# Uniaxial dipolar systems: upper critical dimension three

**Conventions.** One-component order parameter $\phi$, easy axis $z$, $q^2=p^2+q_z^2$ with $p$ the length of the $(d-1)$-component transverse wave vector, $\int_q=\int d^dq/(2\pi)^d$. The functional, in units of $k_BT$, is

$$\mathcal H=\frac12\int_q\Big(r+cq^2+g\frac{q_z^2}{q^2}\Big)|\phi_q|^2+\frac{u}{4!}\int d^dx\,\phi^4,\qquad c,g,u>0 .$$

## Problem 1. Power counting

Find the scaling that keeps the critical kernel fixed, and the dimension in which $u$ is marginal.

**Solution.** Put $p\to p/b$, $q_z\to q_z/b^2$ and multiply the kernel at $r=0$ by $b^2$. As $b\to\infty$,

$$b^2\Big(cq^2+g\frac{q_z^2}{q^2}\Big)\to cp^2+g\frac{q_z^2}{p^2}.$$

The term $cq_z^2$ and the difference between $q^2$ and $p^2$ in the denominator drop out.

In real space the transverse lengths scale as $b$ and $z$ as $b^2$, so the volume scales as $b^{d+1}$. Keeping the gradient term fixed requires $\phi=b^{-(d-1)/2}\phi'$. Then

$$r'=b^2r,\qquad u'=b^{(d+1)-2(d-1)}u=b^{3-d}u .$$

By power counting $u$ shrinks for $d>3$, grows for $d<3$ and is marginal at $d=3$. The upper critical dimension is three.

## Problem 2. The extra dimension

With the limiting kernel, show that one-loop integrals at zero external momentum are those of a short-range system in $d+1$ dimensions, up to a constant factor.

**Solution.** Substitute $q_z=\sqrt{c/g}\,p\,s$. The kernel becomes $r+c(p^2+s^2)$, and

$$d^{d-1}p\,dq_z\to\sqrt{c/g}\,S_{d-1}\,p^{d-1}dp\,ds ,$$

where $S_n$ is the area of the unit sphere in $n$ dimensions. The factor $p^{d-1}dp$ is the radial measure of a $d$-component vector, and $s$ adds one more component. With $Q^2=p^2+s^2$, any integrable $F$ obeys

$$\int_q F=2\pi\frac{S_{d-1}}{S_d}\sqrt{\frac cg}\int\frac{d^{d+1}Q}{(2\pi)^{d+1}}F(Q^2).$$

For $d=3$ the prefactor is $\pi\sqrt{c/g}$. Since $S_4=2\pi^2$,

$$\int_qF=\nu\int_0^\infty Q^3F\,dQ,\qquad \nu=\frac{1}{8\pi}\sqrt{\frac cg}.$$

## Problem 3. The logarithm

Evaluate $I(r)=\int_q(\text{kernel})^{-2}$ in $d=3$ with the cutoff $Q<\Lambda$.

**Solution.**

$$I=\nu\int_0^\Lambda\frac{Q^3\,dQ}{(r+cQ^2)^2}
=\frac K2\Big[\ln\Big(1+\frac{c\Lambda^2}{r}\Big)-\frac{c\Lambda^2}{r+c\Lambda^2}\Big],\qquad K=\frac{\nu}{c^2}=\frac{1}{8\pi c^{3/2}g^{1/2}} .$$

As $r\to0^+$, $I$ diverges as $\tfrac K2\ln(c\Lambda^2/r)$.

## Problem 4. Flow equations

Integrate out the shell $\Lambda e^{-l-dl}<Q<\Lambda e^{-l}$ at one loop, without rescaling. Find $u(l)$ and the distance $\tau(l)$ of $r(l)$ from its critical trajectory.

**Solution.** In a uniform background $\phi$ the shell adds to the free-energy density

$$\frac12\int_{\rm shell}\ln\Big(r+cQ^2+\frac{u\phi^2}2\Big).$$

Its second and fourth $\phi$-derivatives at $\phi=0$ are the changes of $r$ and $u$:

$$\delta r=\frac u2\int_{\rm shell}\frac1{r+cQ^2},\qquad
\delta u=-\frac{3u^2}2\int_{\rm shell}\frac1{(r+cQ^2)^2}.$$

The shell measure is $\nu Q^4dl$. Expand for $|r|\ll cQ^2$. The $r$-independent part of $\delta r$ shifts the critical trajectory, and the part linear in $r$ acts on $\tau$:

$$\frac{du}{dl}=-\frac32Ku^2,\qquad \frac{d\tau}{dl}=-\frac12Ku\,\tau .$$

With initial values $u_0,\tau_0$,

$$u=\frac{u_0}{x},\qquad \tau=\tau_0x^{-1/3},\qquad x=1+\frac32Ku_0l .$$

**Premise from here on (leading logs):** every power of $Ku_0l$ is kept, and terms with a further factor $Ku_0$ without its $l$ are dropped.

## Problem 5. Susceptibility

Find $\chi$ above $T_c$, for $\tau_0\propto t=(T-T_c)/T_c$. Here $\chi$ is the response at $q_z=0$, $p\to0$, where the depolarising term vanishes.

**Solution.** Stop the flow at $l^*$, where $cQ^2=\tau$. The remaining modes change $\tau$, relative to its critical value, by

$$-\frac{u\tau\nu}{2c}\int_0^{\sqrt{\tau/c}}\frac{Q\,dQ}{\tau+cQ^2}=-\frac{Ku\ln2}{4}\,\tau ,$$

which has no large logarithm. Hence $\chi\propto1/\tau(l^*)$. To leading logs $l^*=\frac12\ln(c\Lambda^2/\tau_0)$, so

$$\chi\propto\frac{x^{1/3}}{\tau_0},\qquad x=1+\frac34Ku_0\ln\frac{c\Lambda^2}{\tau_0}.$$

As $t\to0^+$,

$$\chi\sim t^{-1}|\ln t|^{1/3}.$$

## Problem 6. Specific heat

Find the singular specific heat on both sides of $T_c$ and the ratio of its leading amplitudes.

**Solution.** Let $f$ be the free-energy density over $k_BT$, and define $\hat C=-\partial^2f/\partial\tau_0^2$. The specific heat per volume is $k_B(d\tau_0/dt)^2\hat C$ near $T_c$.

*Fluctuations.* The quadratic term of the shell logarithm gives $df/dl=-\frac K4\tau^2$. Terms linear in $\tau_0$ have no second derivative. Differentiating the limit $l^*$ gives terms without a compensating logarithm, which are dropped. Thus

$$\hat C_+=\frac K2\int_0^{l^*}\Big(1+\frac32Ku_0l\Big)^{-2/3}dl=\frac{x^{1/3}-1}{u_0}.$$

*Ordered state.* For $\tau_0<0$ stop at $cQ^2=|\tau|$, so $x$ contains $|\tau_0|$. The fluctuation part is the same. Minimising $\frac12\tau\phi^2+\frac{u}{24}\phi^4$ at $l^*$ gives $\phi^2=6|\tau|/u$ and

$$f=-\frac{3\tau^2}{2u}=-\frac{3\tau_0^2}{2u_0}x^{1/3}.$$

This adds $3x^{1/3}/u_0$ to $\hat C$:

$$\hat C_-=\frac{4x^{1/3}-1}{u_0}.$$

Both sides grow as $|\ln|t||^{1/3}$, and

$$\frac{A_+}{A_-}=\lim_{x\to\infty}\frac{x^{1/3}-1}{4x^{1/3}-1}=\frac14 .$$

## Problem 7. Parameters of a magnet

Moments $\pm m$ along $z$, with number density $n$, have mean polarisation $\phi$. Their exchange energy per moment is $-\frac12k_BT_c(1-R^2q^2)|\phi_q|^2$ in mode $q$. Find $Ku_0$ and $\chi$.

**Solution.** The negative entropy per moment, over $k_B$, is

$$\sum_\pm\frac{1\pm\phi}2\ln\frac{1\pm\phi}2=-\ln2+\frac{\phi^2}2+\frac{\phi^4}{12}+\dots$$

Combined with the exchange energy near $T_c$ this gives $\tau_0=nt$, $c=nR^2$ and $u_0=2n$, with $t$ measured from the shifted critical point. The dipolar energy density $\frac12\mu_0(nm)^2|\phi_q|^2q_z^2/q^2$ gives

$$g=nG,\qquad G=\frac{\mu_0nm^2}{k_BT_c}.$$

Therefore

$$w\equiv Ku_0=\frac{1}{4\pi nR^3\sqrt G}.$$

A field $H$ adds $-\mu_0nmH\phi/(k_BT_c)$ to the free-energy density over $k_BT$. With $M=nm\phi$,

$$\chi=\frac{\partial M}{\partial H}=\frac{g}{\tau(l^*)}=\frac{G\,x^{1/3}}{t}.$$

## Problem 8. A model of GdCl$_3$ near 2.2 K

Represent GdCl$_3$ by the magnet of Problem 7, with assumed $T_c=$ 2.2 K, $m=$ 7 $\mu_B$, $n=$ 10 nm$^{-3}$ and $R=$ 0.3 nm. Assume also that the limiting kernel holds up to $\Lambda=1/R$. Find $\chi$, its local exponent and the specific-heat ratio at three distances from $T_c$.

**Solution.** The parameters give $G=$ 1.74 and $w=$ 0.223. Since $c\Lambda^2=n$,

$$x=1+\frac34w\ln\frac1{|t|},\qquad
\gamma_{\rm eff}=-\frac{d\ln\chi}{d\ln t}=1+\frac{w}{4x}.$$

The ratio compares $\hat C_+$ and $\hat C_-$ at equal $|t|$. The columns for $\chi$ and $\gamma_{\rm eff}$ refer to $T>T_c$.

| Distance from $T_c$ (mK) | $x$ | $\chi$ (SI) | $\gamma_{\rm eff}$ | $\hat C_+/\hat C_-$ |
|---|---|---|---|---|
| 22 | 1.77 | 211 | 1.03 | 0.0547 |
| 2.2 | 2.16 | 2250 | 1.03 | 0.0700 |
| 0.22 | 2.54 | 2.38 × 10⁴ | 1.02 | 0.0818 |

The ratio rises towards $1/4$ as $|t|$ falls, but stays below $1/5$ in all three rows. Reaching $1/5$ requires $x^{1/3}=4$, hence

$$\ln\frac1{|t|}=\frac{4(4^3-1)}{3w},$$

or $\log_{10}(1/|t|)=$ 163. In this model the amplitude ratio $1/4$ is therefore the limit of a logarithmically slow approach, while the marginal coupling already raises $\chi$ above $G/t$ by the factor $x^{1/3}$, which is 1.36 in the last row.

The specific-heat ratio $\hat C_+/\hat C_-$ is compared with its limit $1/4$ as a function of $\log_{10}(1/|t|)$, itself on a logarithmic scale, at fixed $w=$ 0.223. At 0.22 mK from $T_c$ the ratio is only 0.0818, and even beyond the point where it reaches $1/5$ the curve is still visibly below the limit.

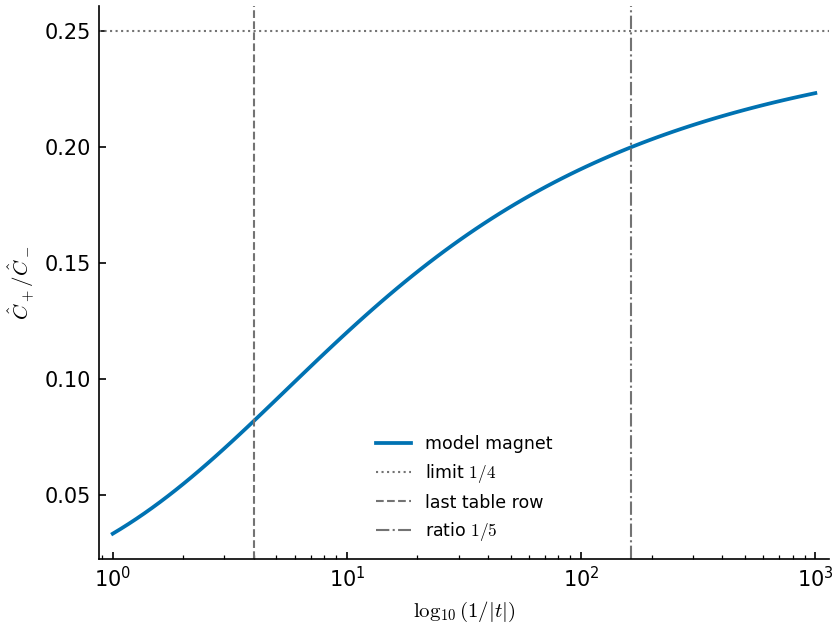

